## Optimal repeaters: scaling, regimes and crossovers

### Model

A wire of length $L$, total resistance $R$ and total capacitance $C$ is cut into $k$ equal sections. Each section is driven by an inverter of size $h$, with output resistance $R_0/h$ and input capacitance $hC_0$, and is loaded by an inverter of the same size. Inverter output capacitance is left out of the model. The delay is

$$T=k\left[a\frac{R_0}{h}\left(\frac Ck+hC_0\right)+\frac Rk\left(b\frac Ck+a\,hC_0\right)\right],$$

with assumed weights $a=$ 0.7 for lumped and $b=$ 0.4 for distributed RC products. Multiplied out,

$$T=\frac{aR_0C}{h}+aRC_0h+akR_0C_0+\frac{bRC}{k}.$$

The size $h$ is any positive real number. The count $k$ is first treated as real, then as a whole number.

### What dimensions and symmetry fix

With resistance and capacitance as independent dimensions, the minimum delay is $R_0C_0$ times a function of $R/R_0$ and $C/C_0$. The replacement $R_0\to\lambda R_0$, $C_0\to C_0/\lambda$, $h\to\lambda h$ leaves $T$ unchanged. After minimisation over $h$, the function therefore depends on one group:

$$T_{\min}=R_0C_0\,g(P),\qquad P=\frac{RC}{R_0C_0}.$$

For real $k$, a wire $n$ times as long with $nk$ sections has $n$ times the delay, so $T_{\min}\propto L$. In a uniform wire $P\propto L^2$, hence $g\propto\sqrt P$. The prefactor remains to be found.

### The optimum and departures from it

Define

$$u=\sqrt{\frac{bRC}{aR_0C_0}},\qquad h_*=\sqrt{\frac{R_0C}{RC_0}},\qquad \tau=\sqrt{R_0C_0RC}.$$

With $k=ux$ and $h=h_*y$ the delay separates:

$$T=\tau\left[a\left(y+\frac1y\right)+\sqrt{ab}\left(x+\frac1x\right)\right].$$

For positive $y$, $y+1/y\ge2$ with equality at $y=1$, and likewise for $x$. The optimum is $k=u$, $h=h_*$, with

$$T_*=2\left(a+\sqrt{ab}\right)\sqrt{R_0C_0RC}.$$

The prefactor is 2.46. Since $R$ and $C$ are both proportional to $L$, $h_*$ is independent of length and $T_*$ is linear in it.

The regimes of the two design parameters follow from the brackets:

| Parameter | Small | Near 1 | Large |
|---|---|---|---|
| $x$ (count) | $\frac1x(1+x^2)$ | $2+(x-1)^2+\dots$ | $x(1+x^{-2})$ |
| $y$ (size) | $\frac1y(1+y^2)$ | $2+(y-1)^2+\dots$ | $y(1+y^{-2})$ |

Too few sections leave the wire term $bRC/k$ dominant; too many leave the gate term $akR_0C_0$. Small inverters are limited by $R_0C/h$, large ones by $RC_0h$. Both crossovers lie at 1, where the competing terms are equal.

### Short and long wires

Now let $k$ be a whole number. Because $h_*$ does not contain $k$, the delay at $h=h_*$ is

$$T_k=T_*+aR_0C_0\frac{(k-u)^2}{k}.$$

Equating $T_k$ and $T_{k+1}$ gives the crossover $u^2=k(k+1)$. The best count is thus the largest whole number with $k(k-1)\le u^2$. The first split, from one section to two, occurs at $P=2a/b$, or at the length

$$L_{12}=\frac{\sqrt2\,L}{u}.$$

**Small $P$.** One section is best, and

$$T_1=R_0C_0\left(a+2a\sqrt P+bP\right).$$

The leading correction to the gate delay $aR_0C_0$ is $2a\sqrt P$ in units of $R_0C_0$.

**Large $P$.** The linear law $T_*$ holds up to the whole-number excess. At a crossover this excess is

$$aR_0C_0\left(\sqrt{k+1}-\sqrt k\right)^2\to\frac{aR_0C_0}{4u}.$$

Relative to $T_*$, which grows as $u$, it falls as $u^{-2}$.

**No repeaters.** If $k=1$ is kept at large $P$,

$$T_1=bRC\left(1+\frac{2a}{b\sqrt P}+\dots\right).$$

The first two terms of $T_1$ are equal at $\sqrt P=1/2$, the last two at $\sqrt P=2a/b=$ 3.50. The first split, at $\sqrt P=$ 1.87, lies between them.

These regimes cover all four electrical parameters: raising $R$ or $C$ raises $P$, and raising $R_0$ or $C_0$ lowers it.

$P$ is varied at fixed $a=$ 0.7 and $b=$ 0.4, and the delay at $h=h_*$ is plotted in units of $R_0C_0$ for one section, for the real-$k$ optimum $T_*$ and for the best whole $k$. The best whole-number delay coincides with $T_1$ up to the first split at $P=$ 3.50 and then stays close to $T_*$, while the delay without repeaters climbs away from both.

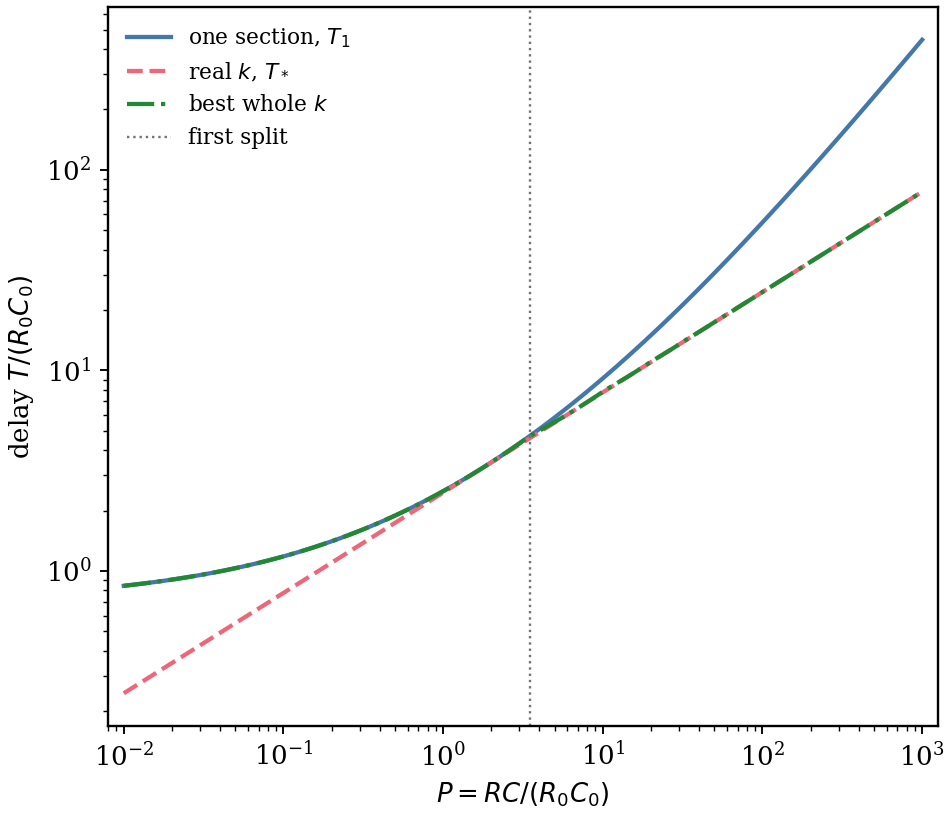

### Two metals at equal geometry

Two model metal lines, A and B, have assumed resistivities $\rho_A=$ 30 Ω nm and $\rho_B=$ 20 Ω nm. Both have length 1 mm, assumed width $w=$ 100 nm, assumed thickness $t=$ 200 nm and assumed capacitance 0.2 fF/µm. The unit inverter has assumed $R_0=$ 10000 Ω and $C_0=$ 0.1 fF. Then $R=\rho L/(wt)$, and $C$ is the same for both.

| Quantity | A | B |
|---|---|---|
| $R$ (Ω) | 1500 | 1000 |
| $P$ | 300 | 200 |
| $u$ | 13.1 | 10.7 |
| best whole $k$ | 13 | 11 |
| $h_*$ | 115 | 141 |
| $T_*$ (ps) | 42.6 | 34.8 |
| whole-number excess (fs) | 0.47 | 6.1 |
| $T_1$, no repeaters (ps) | 145 | 100 |
| $L_{12}$ (µm) | 108 | 132 |

With $h$ optimised for each metal, the benefit of lower resistivity depends on the regime:

- **Short wires:** $T_B/T_A=1-2(\sqrt{P_A}-\sqrt{P_B})+\dots$, which tends to 1.
- **Long wires with repeaters:** $T_B/T_A\to\sqrt{\rho_B/\rho_A}=$ 0.816.
- **Long wires without repeaters:** $T_B/T_A\to\rho_B/\rho_A=$ 0.667.

At the stated length the ratio without repeaters is 0.693, between the last two limits. Repeaters thus turn a linear dependence on resistivity into a square root. At equal geometry, metal B needs fewer sections by the factor $\sqrt{\rho_B/\rho_A}$ in $u$, but larger inverters by the inverse factor.